Coulomb pseudopotentials on the sphere for the n = 1 level at ν = 7/3, and how to correct small-N energies?

Question

I put N electrons on a sphere of radius R, with 2Q flux quanta through its surface, and let each pair interact through e²/(4πε₀εd), where d is the chord between them. For the lowest Landau level and total pair angular momentum L, I have the formula

V_L = 2 C(4Q−2L, 2Q−L) C(4Q+2L+2, 2Q+L+1) / C(4Q+2, 2Q+1)²

in units of e²/(4πε₀εR), where C(a, b) is a binomial coefficient. At filling 7/3 in GaAs, however, the partly filled level is n = 1. What replaces V_L there? Which background term and which rescaling enter the energy per electron? And what energy follows for GaAs if I extrapolate small systems in 1/N?

Answer

The chain of problems below derives your formula, carries it over to n = 1, and then diagonalises N = 2, 3 and 4.

Conventions. The magnetic length is ℓ = √(ħ/eB). The flux condition 4πR²B = 2Qh/e gives R = √Q ℓ. Level n is a shell of angular momentum l = Q + n with 2l + 1 orbitals. Energies are in units of u = e²/(4πε₀εR) until stated otherwise. V_L is the pair energy for n = 0 and W_L the one for n = 1. The relative angular momentum is m = 2l − L, and exchange of the two electrons gives the factor (−1)^m.

Premises. The layer has zero thickness and Landau levels do not mix. Both spin branches of n = 0 are full, and the n = 1 electrons are spin-polarised with partial filling ν₁ = 1/3. A full shell is rotation invariant, so it shifts every n = 1 electron by the same energy. That constant is left out, and the uniform charge of the full shells is cancelled by its own part of the background.

Problem 1. How far apart are two electrons in the lowest level?

Let ω be the angle between the electrons and x = sin²(ω/2), so that d = 2R√x. Find the mean of x^s in the pair state of angular momentum L, for n = 0.

Solution. With u = cos(θ/2)e^{iφ/2} and v = sin(θ/2)e^{−iφ/2}, the orbitals of the shell l = Q are polynomials of degree 2l in u and v. The pair state with the largest L_z is

(u₁v₂ − v₁u₂)^m (u₁u₂)^L.

The first factor is rotation invariant, and its squared modulus is x^m. The second has L_z = L and is annihilated by the raising operator.

Since x is rotation invariant, |u₁u₂|^{2L} may be averaged over all rotations. This average is 1/(2L+1) times the squared norm of the symmetrised product of L spinors pointing at electron 1 and L pointing at electron 2. If j spinors of each kind change places, the overlap is (1−x)^j, and this happens in C(L, j)² of the C(2L, L) arrangements. The average is therefore proportional to

S_L(x) = Σ_j C(L, j)² (1−x)^j, j = 0 … L.

Two independent uniform points on a sphere have x uniform on [0, 1]. The pair distribution is thus proportional to h(x) = x^m S_L(x). Integrating term by term gives beta functions, and Gauss's theorem for the hypergeometric series at unit argument sums them:

∫₀¹ x^t S_L dx = Γ(t+1) Γ(t+2L+2) / Γ(t+L+2)², t > −1.

Dividing the value at t = m + s by the value at t = m gives

M_s = Γ(2l−L+s+1) Γ(2l+L+s+2) Γ(2l+2)² / [Γ(2l−L+1) Γ(2l+L+2) Γ(2l+s+2)²].

Problem 2. Recover the binomial formula for n = 0.

Solution. The interaction is u/(2√x), so V_L = ½M_{−1/2} at l = Q. For each whole number k,

Γ(k+½)/Γ(k+1) = √π C(2k, k)/4^k.

Use this with k = 2Q−L and k = 2Q+L+1 in the numerator, and twice with k = 2Q+1 in the denominator. The factors of π cancel. The powers of 4 combine to 4^{2(2Q+1) − (2Q−L) − (2Q+L+1)} = 4. Then ½ · 4 = 2 is the prefactor of the formula in the question, with m = 2Q − L.

Problem 3. What replaces V_L in the n = 1 level?

Solution. Expand the interaction in Legendre polynomials:

1/(2√x) = Σ_k P_k(cos ω).

Each P_k is a sum of products of one spherical harmonic of rank k per electron. The orbitals of a shell (l, Q) are rotation matrix functions, so the matrix elements of these harmonics depend on Q through one factor, t_Q = ⟨l,Q|T|l,Q⟩, where T is the zero component of a tensor operator of rank k. At the same l, the level n = 1 has Q = l − 1 and the level n = 0 has Q = l. What is needed is the ratio f_k = t_{l−1}/t_l.

A rank-k tensor obeys [L₋, [L₊, T]] = k(k+1)T. Take the expectation value in |l,l⟩, where L₊|l,l⟩ = 0. Two of the four terms vanish, and the other two give

k(k+1) t_l = 2l (t_l − t_{l−1}), so f_k = 1 − k(k+1)/(2l).

Each electron contributes one factor f_k. Therefore n = 1 electrons in shell l behave as n = 0 electrons in the same shell l with the interaction Σ_k f_k² P_k.

The angular Laplacian acting on functions of x is

Λ = d/dx [x(1−x) d/dx], with ΛP_k = −k(k+1)P_k.

The new interaction is therefore ½(1 + Λ/2l)² x^{−1/2}. From Λx^s = s²x^{s−1} − s(s+1)x^s,

(1 + Λ/2l)² x^{−1/2} = (1 + 1/(8l))² x^{−1/2} + [1/(4l) − 1/(32l²)] x^{−3/2} + [9/(64l²)] x^{−5/2}.

For small m the last powers are not integrable against h, so their meaning has to be fixed. In the Legendre sum, Λ can be moved onto the polynomial h, which leaves the integrable weight x^{−1/2}. For x^s with large s both placements of Λ agree, because x(1−x) removes the boundary terms. With Λ on h, the integral is analytic for Re s > −1. The gamma-function moments M_s, continued in s, therefore give the right value at s = −½ too:

W_L = ½ { (1 + 1/(8l))² M_{−1/2} + [1/(4l) − 1/(32l²)] M_{−3/2} + [9/(64l²)] M_{−5/2} }, with l = Q + 1.

This replaces V_L at n = 1. As an example, the shell l = 3/2 has W_2 = 0.8152 for m = 1 and W_0 = 0.8762 for m = 3.

Problem 4. Which background term and which rescaling belong to the energy?

Solution. Smear the charge +Ne uniformly over the sphere. The mean of 1/(2√x) over uniform x is

∫₀¹ dx/(2√x) = 1,

so each electron has energy −N with the background. All N electrons together contribute −N². The background's self-energy is +N²/2, since each pair of charge elements is counted once. The sum is −N²/2, in either Landau level. If E_N is the interaction energy of the electrons, the energy per electron is E_N/N − N/2, in units of u.

The density N/(4πR²) of a small sphere differs from the planar density at the same field. Define ℓ₀ as the magnetic length at which a plane with filling ν₁ has the density of the sphere:

ν₁/(2πℓ₀²) = N/(4πR²), so ℓ₀ = R√(2ν₁/N) = ℓ√(2Qν₁/N).

In units of e²/(4πε₀εℓ₀) the energy per electron is then

w_N = √(2ν₁/N) (E_N/N − N/2).

This is the energy in units of e²/(4πε₀εℓ) multiplied by √(2Qν₁/N). The filling in this factor is ν₁ = 1/3, because N counts the n = 1 electrons alone.

Problem 5. Diagonalise N = 2, 3 and 4 at the Laughlin flux.

In the Laughlin state with exponent 3, each electron's polynomial has degree 3(N−1). Hence 2l = 3(N−1), and for n = 1 the flux is 2Q = 2l − 2 = 3N − 5. Find the lowest energy with total angular momentum zero.

Solution.

N = 2, l = 3/2. The pair itself has L = 0, so E_2 = W_0.

N = 3, l = 3. To reach total angular momentum zero with the third electron, a pair must have L = l = 3. There are three equivalent pairs, so E_3 = 3W_3.

N = 4, l = 9/2. Electrons 1 and 2 couple to J, and electrons 3 and 4 must couple to the same J. Antisymmetry within each pair requires odd m = 9 − J, so J = 0, 2, 4, 6, 8. This gives five basis states, which are not yet antisymmetric under exchange of electrons 2 and 3. In this basis that exchange has the matrix

K_{JJ′} = −√((2J+1)(2J′+1)) {l l J; l l J′},

with a Wigner 6j symbol in braces.

Of the 24 permutations of four electrons, 8 preserve the pairing (12)(34). On the five states each of these acts as its own sign. The others, two thirds of all, have the form h(23)h′, where h and h′ preserve the pairing, so each contributes −K to the antisymmetriser. The projector onto antisymmetric states is therefore

P = 1/3 − (2/3)K = (1 − 2K)/3.

Its trace is 2, so two antisymmetric states remain. All six pairs have equal mean energy, and the Hamiltonian is

H = 6 P D P, where D is diagonal with entries W_0, W_2, W_4, W_6, W_8.

On the range of P its eigenvalues are 4.692 and 4.842. The lower one is E_4.

Replacing W_L by V_L at the same l gives the n = 0 energies at filling 1/3. In the table, E_N is in units of e²/(4πε₀εR) and w_N in units of e²/(4πε₀εℓ₀).

N | 2l | E_N, n = 1 | w_N, n = 1 | w_N, n = 0
2 | 3 | 0.8762 | -0.3244 | -0.4124
3 | 6 | 2.434 | -0.3246 | -0.4113
4 | 9 | 4.692 | -0.3377 | -0.4114

At each N the n = 1 energy per electron lies above the n = 0 value.

Problem 6. Extrapolate in 1/N and apply the result to GaAs at filling 7/3.

Take a field of 5 T. The static dielectric constant of GaAs is 12.87 (compiled value at 300 K, Rakita 2019), and it is used here as the constant ε of the model.

Solution. Assume that w_N = w_∞ + b/N. A least-squares line through N = 2, 3, 4 has the intercept

w_∞ = (−17w_2 + 9w_3 + 22w_4)/14.

The weights add to 1 and cancel any term proportional to 1/N. The n = 1 energies give

w_∞ = -0.3454.

A line through N = 3 and N = 4 alone has the intercept 4w_4 − 3w_3 = -0.3767.

In the planar layer ℓ₀ is the magnetic length at the chosen field:

ℓ₀ = √(ħ/eB) = 11.5 nm,
e²/(4πε₀εℓ₀) = 9.75 meV.

At filling 7/3 the total electron density is 7eB/(3h) = 2.82 × 10¹¹ cm⁻². One seventh of it, 4.03 × 10¹⁰ cm⁻², occupies the n = 1 level. The energy per n = 1 electron is

w_∞ e²/(4πε₀εℓ₀) = −3.37 meV

from the three-point line, and −3.67 meV from the two-point line. The two differ by 0.31 meV, which measures how the result depends on the choice of fitted sizes.

How strongly does the extrapolated energy depend on which sizes are fitted? The plot shows w_N of the n = 1 level against 1/N, at ν₁ = 1/3 and 2l = 3(N−1), with the least-squares line through all three sizes and the line through N = 3 and N = 4 alone. The three points do not lie on one straight line, and beyond the largest system the two fits separate, reaching -0.3454 and -0.3767 at 1/N = 0.

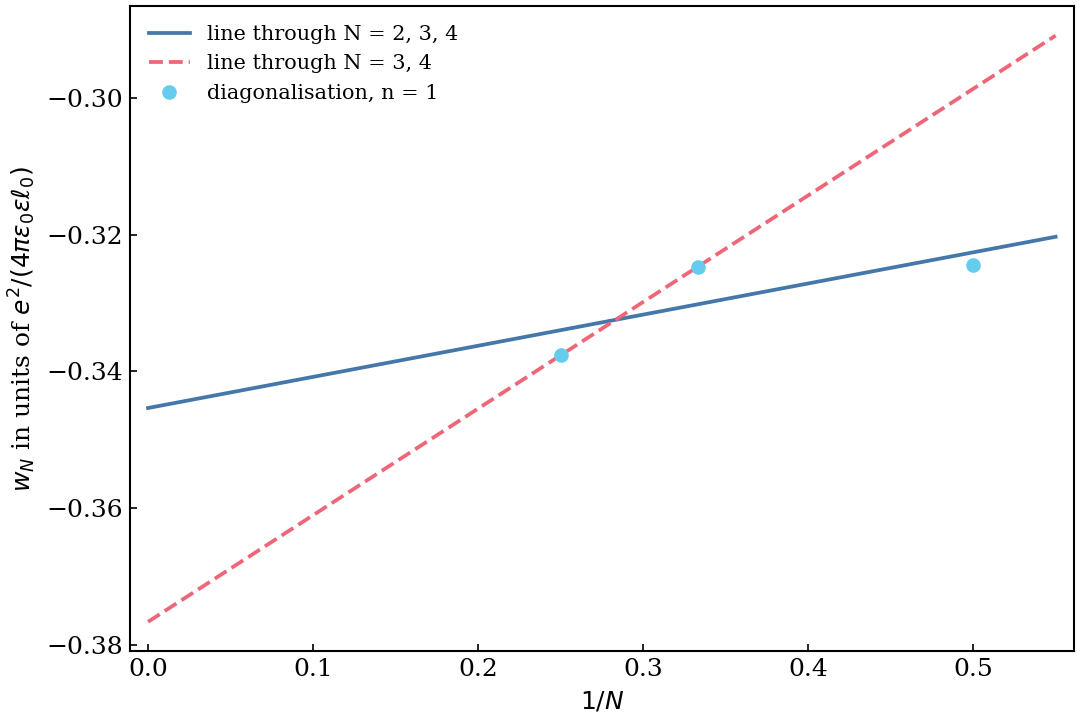

These energies belong to the zero-angular-momentum states of the model, under the premises stated at the start and the assumed linear dependence on 1/N. They are measured relative to the uniform background, without the cyclotron and Zeeman energies and without the constant from the full n = 0 level.

So the recipe for 7/3 is: use W_L with l = Q + 1 in place of V_L, add −N²e²/(8πε₀εR) to the total energy, multiply the energy per electron in units of e²/(4πε₀εℓ) by √(2Qν₁/N) with ν₁ = 1/3, and then extrapolate in 1/N.